Korringa width and g shift of Er in Au or Ag: which g goes where?

Question

A local moment S in a metal is coupled to the conduction electron spin at its site by H = −J S·s. I would like to derive the g shift Δg = Jρ and the relaxation rate 1/T₂ = π(Jρ)²k_BT/ħ, with ρ the density of states per spin and per atom, and from them the thermal slope of the resonance width,

d(ΔB)/dT = πk_B(Δg)²/(gμ_B).

For g = 2 the factor in front of (Δg)² is 2.34 T/K. For Er in Au or Ag the effective coupling carries a factor g(g_j − 1)/g_j. Does this factor change the relation between slope and shift, and which g belongs in the denominator? Please end with a worked number.

Answer

The factor multiplies J in the shift and in the width alike, so the relation keeps its form. The g in the denominator is that of the ion's ground doublet. For the cubic Γ₇ doublet of Er³⁺ it is 34/5, and the prefactor for g = 2 must be multiplied by 2/g. The derivation follows.

1. Premises and conventions

The field B points along z. The ion has an effective spin S = 1/2, with S dimensionless and Zeeman energy +gμ_B B S_z, g > 0. Its upper level is therefore S_z = +1/2. There is a single ion in a host of N atoms, its nucleus has no spin, and the conduction electrons are independent particles with g factor 2.

The exchange energy is

H_ex = −J S·s,
s = (1/N) Σ c†_{kα} (σ_{αβ}/2) c_{k'β},

summed over k, k', α and β. J is an energy, and J > 0 favours parallel spins. The amplitude J/N does not depend on k or k', which is the contact form of the coupling.

The density of states ρ counts states per unit energy, per spin direction and per atom. It is taken as constant over the thermal and Zeeman energies that enter below.

No bottleneck means here that the conduction electrons stay in thermal equilibrium in the field B while the ion's spin precesses and relaxes. Their occupation is then the Fermi function f(E) = 1/(e^{(E−μ)/k_BT} + 1).

The shift is kept to first order in Jρ, and the width to second order, the lowest order in which it appears.

2. The g shift

The two electron spin directions have energies ε ± μ_B B, where ε is the orbital energy. The mean spin at the site is half the difference of the two populations per atom:

⟨s_z⟩ = (ρ/2) ∫ [f(ε + μ_B B) − f(ε − μ_B B)] dε.

Shifting a Fermi function by +a removes an area a under it, and shifting it by −a adds an area a. The integral is therefore −2μ_B B, and

⟨s_z⟩ = −ρ μ_B B.

The two population changes cancel in the total electron number, so μ stays where it was. The transverse means ⟨s_x⟩ and ⟨s_y⟩ vanish by rotation symmetry about z.

Putting the mean spin into H_ex gives

−J S_z⟨s_z⟩ = +Jρ μ_B B S_z.

This has the form of a Zeeman energy and adds to gμ_B B S_z. Hence

Δg = Jρ,
ħω₀ = (g + Δg) μ_B B.

A ferromagnetic coupling, J > 0, raises the g factor.

3. Transition rates from the fluctuating part

What is left of H_ex after the mean has been taken out is

V = −J [ S_z(s_z − ⟨s_z⟩) + (S₊s₋ + S₋s₊)/2 ].

Each term scatters an electron from an occupied state to an empty one. Fermi's golden rule gives the rates. The sums over k and k', each with its factor 1/N, become integrals with a factor ρ each.

Let E be the total electron energy, Zeeman part included. Because ρ is constant, both spin directions have the same density ρ in this variable. If the electron gains an energy a, the thermal factor is

I(a) = ∫ f(E) [1 − f(E + a)] dE.

To evaluate it, note that 1 − f(E + a) = e^{(E+a−μ)/k_BT} f(E + a). Then

f(E) − f(E + a)
= f(E) f(E + a) [e^{(E+a−μ)/k_BT} − e^{(E−μ)/k_BT}]
= f(E) [1 − f(E + a)] (1 − e^{−a/k_BT}).

The left side integrates to a, by the same area argument as in section 2. So

I(a) = a/(1 − e^{−a/k_BT}),
I(0) = k_BT,

the second value being the limit a → 0.

Now take the three processes in turn.

(i) The ion drops from +1/2 to −1/2 through S₋s₊. The amplitude is J/2, since the spin matrix elements of S₋ and s₊ are 1, and the electron gains ħω₀:

Γ↓ = (2π/ħ)(J/2)² ρ² I(ħω₀).

(ii) The ion rises through S₊s₋, and the electron loses ħω₀:

Γ↑ = (2π/ħ)(J/2)² ρ² I(−ħω₀).

(iii) The ion keeps its state through the S_z term, and the electron keeps its spin. With the ion operator S_z split off, the amplitude is J times ±1/2. The two electron spin directions contribute (J/2)² each:

Γ_z = (2π/ħ)(J²/4 + J²/4) ρ² I(0) = π(Jρ)² k_BT/ħ.

For the first two, the sum of thermal factors is

I(a) + I(−a) = a/(1 − e^{−a/k_BT}) + a/(e^{a/k_BT} − 1) = a coth(a/2k_BT),

so that

Γ↓ + Γ↑ = [π(Jρ)²/(2ħ)] ħω₀ coth(ħω₀/2k_BT).

4. From the rates to T₂

A transverse spin component is a coherence between the two ion levels, so populations alone do not determine its decay. Let R be the 2 × 2 density matrix of the ion. For weak coupling to an environment in equilibrium, second-order perturbation theory in the Markov approximation gives the Lindblad equation

dR/dt = −iω₀[S_z, R] + Σ Γ_L (L R L† − ½L†L R − ½R L†L),

where L runs over S₋, S₊ and S_z with the rates Γ↓, Γ↑ and Γ_z. The second-order level shift is left out of the commutator, because the shift is kept to first order.

The thermal factor I(a) changes over energies of order k_BT, so the Markov step requires ħ/T₂ ≪ k_BT. Terms that would mix R↑↓ with the other elements of R contain correlations of s₊ with s₊, of s₋ with s₋, or of s_z with s₊ or s₋. These correlations vanish by rotation symmetry about z.

Follow the element R↑↓:

For L = S₋, the product S₋RS₊ has a ↓↓ element and no other. The operator S₊S₋ projects on ↑. What remains is −½Γ↓R↑↓.

For L = S₊, the same argument with the levels exchanged gives −½Γ↑R↑↓.

For L = S_z, the first product gives (½)(−½)R↑↓ = −¼R↑↓. Since S_z² = ¼, the other two terms give −¼R↑↓ together. The sum is −½Γ_z R↑↓.

Therefore R↑↓ decays at the rate

1/T₂ = ½(Γ↓ + Γ↑ + Γ_z)
= [π(Jρ)² k_BT/ħ] · ½(1 + y coth y), with y = ħω₀/(2k_BT).

In the bracket, the term 1 comes from scattering in which the ion does not flip, and the term y coth y from spin flips. For y → 0 the product y coth y tends to 1, and

1/T₂ = π(Jρ)² k_BT/ħ for ħω₀ ≪ k_BT.

In the same limit the longitudinal rate 1/T₁ = Γ↓ + Γ↑ takes the same value.

With Δg = Jρ this becomes

1/T₂ = π(Δg)² k_BT/ħ.

The coupling and the density of states have dropped out as separate quantities. The Markov condition now reads π(Δg)² ≪ 1.

5. From T₂ to a width in field

In linear response to a weak microwave field of angular frequency ω, a coherence that precesses at ω₀ and decays as e^{−t/T₂} absorbs with the line shape

Re ∫₀^∞ e^{i(ω−ω₀)t − t/T₂} dt = (1/T₂)/[(ω − ω₀)² + 1/T₂²].

This falls to half its peak where |ω − ω₀| = 1/T₂. In a field sweep ω is fixed and ω₀ = (g + Δg)μ_B B/ħ moves. For a line narrow compared with the resonance field, T₂ and the ion's polarisation are constant across it. The half-width at half height is then

ΔB = ħ/[(g + Δg)μ_B T₂].

The rate is already of second order in Jρ, so to this order g + Δg is replaced by g:

ΔB = πk_BT(Δg)²/(gμ_B),

d(ΔB)/dT = πk_B(Δg)²/(gμ_B).

Here ΔB is the half-width at half height of the absorption line. If the derivative of the absorption is recorded, its two extrema lie where the second derivative of 1/(1 + x²) vanishes, at x = ±1/√3. Their separation is 2/√3 times ΔB, and the slope of that separation carries the same factor.

A temperature-independent decay rate added to 1/T₂ adds a constant to ΔB and leaves the slope as it is.

6. Er³⁺: where the factor g(g_j − 1)/g_j comes from

Let j be the total angular momentum of the 4f shell, in units of ħ, and g_j its Landé factor. Take the ion as Er³⁺ with eleven 4f electrons in its Hund's-rule ground multiplet. Seven electrons have spin up and four have spin down, so the total spin is 3/2. The four occupy orbitals with projections 3, 2, 1 and 0, so the orbital angular momentum is 6. The shell is more than half full, so j = 6 + 3/2 = 15/2. The Landé formula

g_j = 1 + [j(j + 1) + S_f(S_f + 1) − L_f(L_f + 1)]/[2j(j + 1)]

with S_f = 3/2 and L_f = 6 gives g_j = 6/5.

The exchange acts on the 4f spin: H_ex = −J_f S_f·s. Within the multiplet, L_f + S_f = j and L_f + 2S_f = g_j j, the spin g factor being taken as 2. Subtracting the first from the second gives

S_f = (g_j − 1) j.

Next, let the ion sit on a site of cubic symmetry, and let its lowest crystal-field level be a Γ₇ doublet. The other levels lie far above it compared with k_BT and the Zeeman energy. These are premises of the model.

The doublet can be written down explicitly. States of j = 15/2 correspond to homogeneous polynomials of degree 15 in two spinor components u and v:

|j,m⟩ = u^{j+m} v^{j−m}/√[(j + m)!(j − m)!].

Consider the two forms

t = uv(u⁴ − v⁴),
w = u⁸ + 14u⁴v⁴ + v⁸.

A quarter turn about z takes u to e^{−iπ/4}u and v to e^{iπ/4}v. Then u⁴ and v⁴ change sign while uv does not, so t → −t and w → w. A quarter turn about y takes u to (u + v)/√2 and v to (v − u)/√2, and multiplying out again gives t → −t and w → w. These two turns generate the rotation group of the cube.

The pair u·t·w and v·t·w has degree 15. It transforms like a spin 1/2, with an additional sign for each quarter turn, and this is the representation Γ₇.

It occurs once in j = 15/2. The character of a rotation by α is sin(8α)/sin(α/2). It equals 16 for the identity, −1 for each of the eight third-turns, and 0 for all quarter and half turns. The Γ₇ characters are 2 for the identity and 1 for third-turns. The multiplicity is [16·2 + 8·(−1)·1]/24 = 1. The strength of the cubic field therefore cannot alter the doublet's states.

Multiplying out the first member gives

u·t·w = u¹⁴v + 13u¹⁰v⁵ − 13u⁶v⁹ − u²v¹³.

The four terms have m = 13/2, 5/2, −3/2 and −11/2. The weight of each is its squared coefficient times (j + m)!(j − m)!. After normalisation the weights are 0.401, 0.339, 0.203 and 0.0573, in this order, and the mean is

⟨j_z⟩ = 17/6.

Inside the doublet the three components of j are 2 × 2 matrices that transform as a vector under the cubic group, because the additional signs cancel between bra and ket. The 2 × 2 matrices consist of the unit matrix, which is invariant, and the three components of S, which form an irreducible vector. By Schur's lemma j = λS. The state u·t·w has S_z = +1/2, so λ = 2⟨j_z⟩ = 17/3.

The Zeeman energy g_jμ_B B·j then becomes gμ_B B·S with

g = λg_j = 34/5.

Since λ = g/g_j, the exchange becomes

H_ex = −J_f (g_j − 1) j·s = −J S·s,
J = J_f g(g_j − 1)/g_j = (17/15) J_f.

This is the Hamiltonian of section 1, so the results of sections 2 to 5 apply:

Δg = [g(g_j − 1)/g_j] J_f ρ,

d(ΔB)/dT = [πk_B/(gμ_B)] [g(g_j − 1)/g_j]² (J_f ρ)² = πk_B(Δg)²/(gμ_B).

The factor enters the shift once and the slope squared, and it cancels when the slope is expressed through Δg. For g = 34/5 the prefactor πk_B/(gμ_B) is 0.688 T/K.

7. A worked number

Take a model noble-metal host of the Au or Ag kind, with the Γ₇ ion of section 6. Assume ρ = 0.15 states per eV, per spin and per atom, and an assumed exchange constant J_f = 0.1 eV. The microwave frequency is 9.5 GHz and the temperature is 5 K. The results belong to this model.

Effective coupling: J = (17/15)J_f = 0.113 eV.

Shift: Δg = Jρ = 0.0170. It moves the resonance field from 99.817 mT to 99.568 mT.

Relaxation time: T₂ = ħ/[π(Δg)²k_BT] = 1.68 ns.

Slope: d(ΔB)/dT = πk_B(Δg)²/(gμ_B) = 0.199 mT/K.

Half-width at 5 K: ΔB = 0.994 mT.

The conditions can be checked with the same numbers. The ratio ħω₀/(k_BT) is 0.0912, the Markov parameter π(Δg)² is 9.08 × 10⁻⁴, and the ratio of half-width to resonance field, 1/(ω₀T₂), is 0.00996. Keeping the factor ½(1 + y coth y) and g + Δg in the denominator gives a half-width of 0.9917 mT, against 0.9939 mT from the slope formula, a difference of 0.22 percent.

Had g = 2 been left in the denominator, the same Δg would have given a slope of 0.676 mT/K, too large by the factor g/2 = 17/5.

The half-width ΔB is plotted against temperature on logarithmic axes, with the frequency fixed at 9.5 GHz and Δg at 0.0170. Leaving g = 2 in the denominator raises the line of the slope formula by the same factor at every temperature. The curve that keeps ½(1 + y coth y) and g + Δg follows the line for g = 34/5 at high temperature and flattens well below ħω₀/k_B = 0.456 K, where the slope formula gives too small a width.

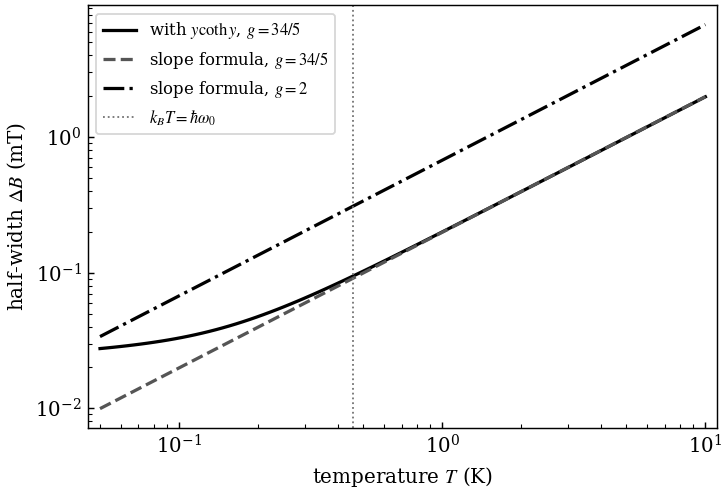

